# How much precursor exposure does an ALD half-cycle need to reach a chosen saturation?

I am modelling the hafnium half-cycle of atomic layer deposition (ALD): a pulse of tetrakis(dimethylamido)hafnium, Hf[N(CH₃)₂]₄, on a flat hafnia surface at 250 °C. I treat the uptake as Langmuir adsorption, with an initial sticking probability $s$ and a saturated uptake of $N$ molecules per unit area.

What product of pressure and time takes the surface to a fraction $\theta$ of saturation? Can it be derived in two independent ways, so that I can see which premise is responsible for which factor?

---

## Answer

For irreversible adsorption in which each molecule takes one site, starting with all sites empty, the exposure is

$$
pt=\frac{N}{s}\sqrt{2\pi m k_BT}\;\ln\frac{1}{1-\theta}. \tag{1}
$$

The first derivation below computes a molecular flux and integrates a rate equation. The second uses the grand canonical ensemble to find the probability that the gas contains no molecule that will react with a given site.

### Conventions and shared premises

- The surface is flat and carries $N$ identical sites per unit area. A site is the room taken by one adsorbed precursor molecule at saturation, so $N$ counts molecules, however many surface groups each of them consumes.
- The coverage $\theta$ is the mean fraction of sites that are filled. It is zero when the pulse starts, and the target lies in $0\le\theta<1$.
- A filled site stays filled and accepts no further molecule. This is what "self-limiting" means in the model.
- The initial sticking probability $s$ is the fraction of the molecules striking an empty surface that adsorb, with $0<s\le 1$.
- The arriving molecules are the incoming half of a classical ideal gas in equilibrium at precursor partial pressure $p$ and temperature $T$. Thus $p$ and $T$ describe the gas that reaches the surface. Both are constant during the pulse of length $t$ unless stated otherwise.
- The mass $m$ is that of the whole precursor molecule before it reacts, $k_B$ is Boltzmann's constant and $h$ is Planck's constant.

### Route 1: kinetic theory and a rate equation

**The arrival flux.** Let $u$ be the velocity component directed toward the surface. Its Maxwell distribution, normalised to one on the whole real line, is

$$
f(u)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\left(-\frac{mu^2}{2k_BT}\right).
$$

Molecules with a given $u>0$ that reach an area $A$ within a time $dt$ lie in a slanted prism of base $A$ and height $u\,dt$. The tangential velocity shears this prism without changing its volume $Au\,dt$. With number density $n$, the number of impacts per unit area and time is therefore

$$
J=n\int_0^\infty u f(u)\,du
=n\sqrt{\frac{m}{2\pi k_BT}}\;\frac{k_BT}{m}
=n\sqrt{\frac{k_BT}{2\pi m}}.
$$

The ideal gas law, $n=p/k_BT$, turns this into the Hertz–Knudsen flux

$$
J=\frac{p}{\sqrt{2\pi m k_BT}}. \tag{2}
$$

**The site balance.** Let $S(\theta)$ be the sticking probability at coverage $\theta$. The Langmuir premise is that it is proportional to the fraction of sites still empty:

$$
S(\theta)=s\,(1-\theta). \tag{3}
$$

The surface holds $N\theta$ molecules per unit area. It gains $JS(\theta)$ per unit area and time and loses none, so

$$
N\frac{d\theta}{dt}=J\,s\,(1-\theta). \tag{4}
$$

**Integration.** Separate the variables and start from zero coverage:

$$
\int_0^\theta\frac{d\theta'}{1-\theta'}=\frac{s}{N}\int_0^t J\,dt'
\qquad\Longrightarrow\qquad
\ln\frac{1}{1-\theta}=\frac{sJt}{N}. \tag{5}
$$

Inserting the flux (2) and solving for $pt$ gives

$$
pt=X_0\ln\frac{1}{1-\theta},
\qquad
X_0=\frac{N}{s}\sqrt{2\pi m k_BT}, \tag{6}
$$

which is (1). The characteristic exposure $X_0$ delivers $1/s$ impacts per site and brings the coverage to $1-1/e$.

### Route 2: the probability that one site is missed

This route uses none of equations (2) to (6). It treats the whole pulse at once, as a question about the state of the gas at the starting instant.

**The model.** The surface is the plane $z=0$. At time zero the space above it holds non-interacting molecules in grand canonical equilibrium. They then fly in straight lines, and those that strike without adsorbing leave and do not return.

Each site owns a fixed patch of area $a$, and the patches do not overlap. A molecule that lands on the patch of an empty site reacts with probability $\kappa(\varepsilon)$, where $\varepsilon$ is the kinetic energy of its motion normal to the surface. Separate impacts are independent trials.

**The gas.** In a volume $V$, a molecule with position $\mathbf r$, momentum $\mathbf P$ and energy $E=P^2/2m$ has the translational partition function

$$
Q=\int\frac{d^3r\,d^3P}{h^3}\,e^{-E/k_BT}=\frac{V}{\lambda^3},
\qquad
\lambda=\frac{h}{\sqrt{2\pi m k_BT}}.
$$

Each momentum component contributes a Gaussian integral equal to $h/\lambda$. Let $\zeta$ be the fugacity, with the partition function of the internal states absorbed into it. Summing over the number $j$ of molecules gives

$$
\Xi=\sum_{j=0}^\infty\frac{(\zeta Q)^j}{j!}=e^{\zeta Q}.
$$

The mean number of molecules is $\zeta Q$, and the relation $pV=k_BT\ln\Xi$ fixes the fugacity:

$$
\zeta=\frac{p\lambda^3}{k_BT}. \tag{7}
$$

**Survival of a site.** Choose one site. Give each starting point $(\mathbf r,\mathbf P)$ a weight $w$, equal to $\kappa(\varepsilon)$ if its trajectory lands on the chosen patch before time $t$ and zero otherwise. The site stays empty when every molecule fails to react with it. For a given initial state of the gas this has probability $\prod_i(1-w_i)$, the product running over the molecules.

Define the capture part of the partition function,

$$
Q_c=\int\frac{d^3r\,d^3P}{h^3}\,w\,e^{-E/k_BT}.
$$

In the ensemble average the integrals over different molecules factorise, and each gives $Q-Q_c$ in place of $Q$. The probability that the site is still empty is then

$$
W=\frac{1}{\Xi}\sum_{j=0}^\infty\frac{\zeta^j(Q-Q_c)^j}{j!}=e^{-\zeta Q_c}. \tag{8}
$$

Since $Q$ has cancelled, the volume can now be enlarged to fill the half-space.

**Counting the capture states.** Let $P_n=-P_z>0$ be the momentum toward the surface. Label a trajectory by its landing point $(x_0,y_0)$ and landing time $\tau$. Its starting position is

$$
x=x_0-\frac{P_x\tau}{m},\qquad y=y_0-\frac{P_y\tau}{m},\qquad z=\frac{P_n\tau}{m}.
$$

At fixed momentum this change of variables has the Jacobian $P_n/m$. Because $\varepsilon=P_n^2/2m$, we also have $d\varepsilon=(P_n/m)\,dP_n$, so

$$
d^3r\,d^3P=dx_0\,dy_0\,d\tau\,d\varepsilon\,dP_x\,dP_y.
$$

The landing point integrates to $a$, the landing time to $t$, and the two tangential momenta to $(h/\lambda)^2$. The remaining energy integral defines a mean reaction probability $\bar\kappa$:

$$
Q_c=\frac{a\,\bar\kappa\,t\,k_BT}{h\lambda^2},
\qquad
\bar\kappa=\frac{1}{k_BT}\int_0^\infty\kappa(\varepsilon)\,e^{-\varepsilon/k_BT}\,d\varepsilon. \tag{9}
$$

On multiplying by the fugacity (7), Planck's constant drops out:

$$
\zeta Q_c=a\bar\kappa\,pt\,\frac{\lambda}{h}=\frac{a\bar\kappa\,pt}{\sqrt{2\pi m k_BT}}. \tag{10}
$$

**Identifying $s$.** The mean of $\sum_i w_i$ is the mean number of molecules, $\zeta Q$, times the mean weight, $Q_c/Q$. Hence $\zeta Q_c$ is the mean number of reactions at a site that is emptied again after each one. An area $A$ kept empty in this way has $NA\,\zeta Q_c$ reactions.

The mean number of all impacts on that area follows from the same integral with $a$ replaced by $A$ and $\kappa$ by one, and equals $\zeta Q_c\,A/(a\bar\kappa)$. The ratio of reactions to impacts is the initial sticking probability:

$$
s=Na\bar\kappa. \tag{11}
$$

All sites are alike, so the mean empty fraction is $1-\theta=W$. Equations (8), (10) and (11) give

$$
1-\theta=\exp\left(-\frac{s\,pt}{N\sqrt{2\pi m k_BT}}\right), \tag{12}
$$

and taking the logarithm yields (1).

### What each route assumes

Both routes rest on the shared premises listed at the start. Their further premises differ:

| | Route 1 | Route 2 |
|---|---|---|
| Gas | Maxwellian arrivals at each instant | Equilibrium at the start, then free flight |
| Surface | Described by its mean coverage | Fixed, non-overlapping patches |
| Blocking | Linear law (3) postulated | Each site reacts regardless of its neighbours |
| Sticking probability | A given constant | Built from $a$ and $\kappa(\varepsilon)$ |
| Statistics | A balance of mean values | Independent molecules and independent trials |

**Route 1 needs no history of the molecules, but it needs the blocking law.** Equation (4) involves the flux at one instant, so the pressure may vary during the pulse as long as the arrivals stay Maxwellian at the same $T$. The integral in (5) then gives (1) with $pt$ replaced by $\int_0^t p\,dt'$. Pulses of different shape and equal area produce the same coverage.

For a general positive sticking law, the same separation of variables gives

$$
pt=N\sqrt{2\pi m k_BT}\int_0^\theta\frac{d\theta'}{S(\theta')}. \tag{13}
$$

The square root thus comes from the gas, and the logarithm comes from the linear law (3). If the premise is changed to $S=s(1-\theta)^2$, with the same $s$ and $N$, equation (13) gives

$$
pt=X_0\,\frac{\theta}{1-\theta}. \tag{14}
$$

**Route 2 needs a microscopic model, and it yields the blocking law.** Differentiating (12) with respect to time reproduces (4), so the linear law follows from independent sites. Equation (11) also gives $s$ a microscopic content. For a threshold rule, with $\kappa=1$ above an energy $E_b$ and zero below it, (9) and (11) give $s=Na\,e^{-E_b/k_BT}$. The exposure (1) therefore scales as $\sqrt T$ under the added condition that $s$ and $N$ are held fixed.

Route 2 also determines the fluctuations. A trajectory lands on at most one patch, so the weights of $k$ different sites add, and (8) gives $W^k$ for the probability that all $k$ are empty. The sites are therefore statistically independent, and the number filled among $M$ sites is binomial. The filled fraction has the standard deviation $\sigma$, and all $M$ sites are filled with probability $\Pi$, where

$$
\sigma=\sqrt{\frac{\theta(1-\theta)}{M}},\qquad \Pi=\theta^M. \tag{15}
$$

To reach a chosen $\Pi$, insert $\theta=\Pi^{1/M}$ in (1).

### Numbers for your pulse

Take the gas at the surface temperature, $T=$ 523.15 K, with a molecular mass of 354.8 amu and a partial pressure of 0.1 Pa. For the surface, take an assumed uptake of 2 molecules per nm² and an assumed sticking probability of 0.1. The results below belong to this model surface.

The factor $\sqrt{2\pi m k_BT}$ is 1.64 × 10⁻²² kg m/s, and the flux (2) is 612 impacts per nm² per second. The characteristic exposure $X_0$ is 0.00327 Pa s, or 24.5 L, where one langmuir (L) is $10^{-6}$ Torr s.

| Coverage $\theta$ | $pt/X_0$ | $pt$ (Pa s) | $pt$ (L) | Pulse length (s) |
|---|---|---|---|---|
| 0.5 | 0.693 | 0.00227 | 17.0 | 0.0227 |
| 0.9 | 2.30 | 0.00753 | 56.5 | 0.0753 |
| 0.99 | 4.61 | 0.0151 | 113 | 0.151 |
| 0.999 | 6.91 | 0.0226 | 169 | 0.226 |

Each tenfold reduction of the empty fraction costs the same additional exposure, $X_0\ln 10$, which is 0.00753 Pa s here.

At a coverage of 0.99, equation (5) gives $Jt/N=$ 46.1 impacts per site, of which a fraction 0.0215 ended in adsorption. Under the quadratic law (14), the same coverage would take 21.5 times the exposure in the table.

The linear and quadratic blocking laws are compared in the figure, which plots the empty fraction from (1) and (14) against exposure, both with $s=$ 0.1 and $N=$ 2 per nm² at 250 °C. The curves start together, but on the logarithmic scale the linear law gives a straight line that falls tenfold every 0.00753 Pa s, while the quadratic law flattens into a long tail. At 0.0151 Pa s, where the linear law reaches a coverage of 0.99, the quadratic law still leaves a fraction 0.178 of the sites empty.

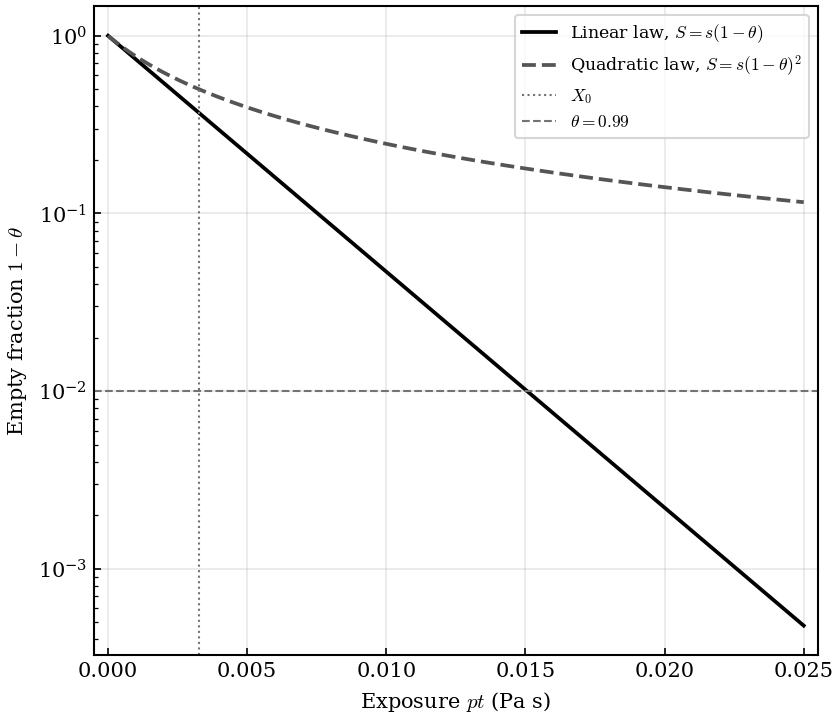

A square of side 10 nm holds 200 sites. At a mean coverage of 0.99, equation (15) gives its filled fraction a standard deviation of 0.0070, and the square is completely filled with probability 0.134. Raising that probability to 0.99 takes an exposure of 0.0324 Pa s, which is a pulse of 0.324 s at the chosen pressure.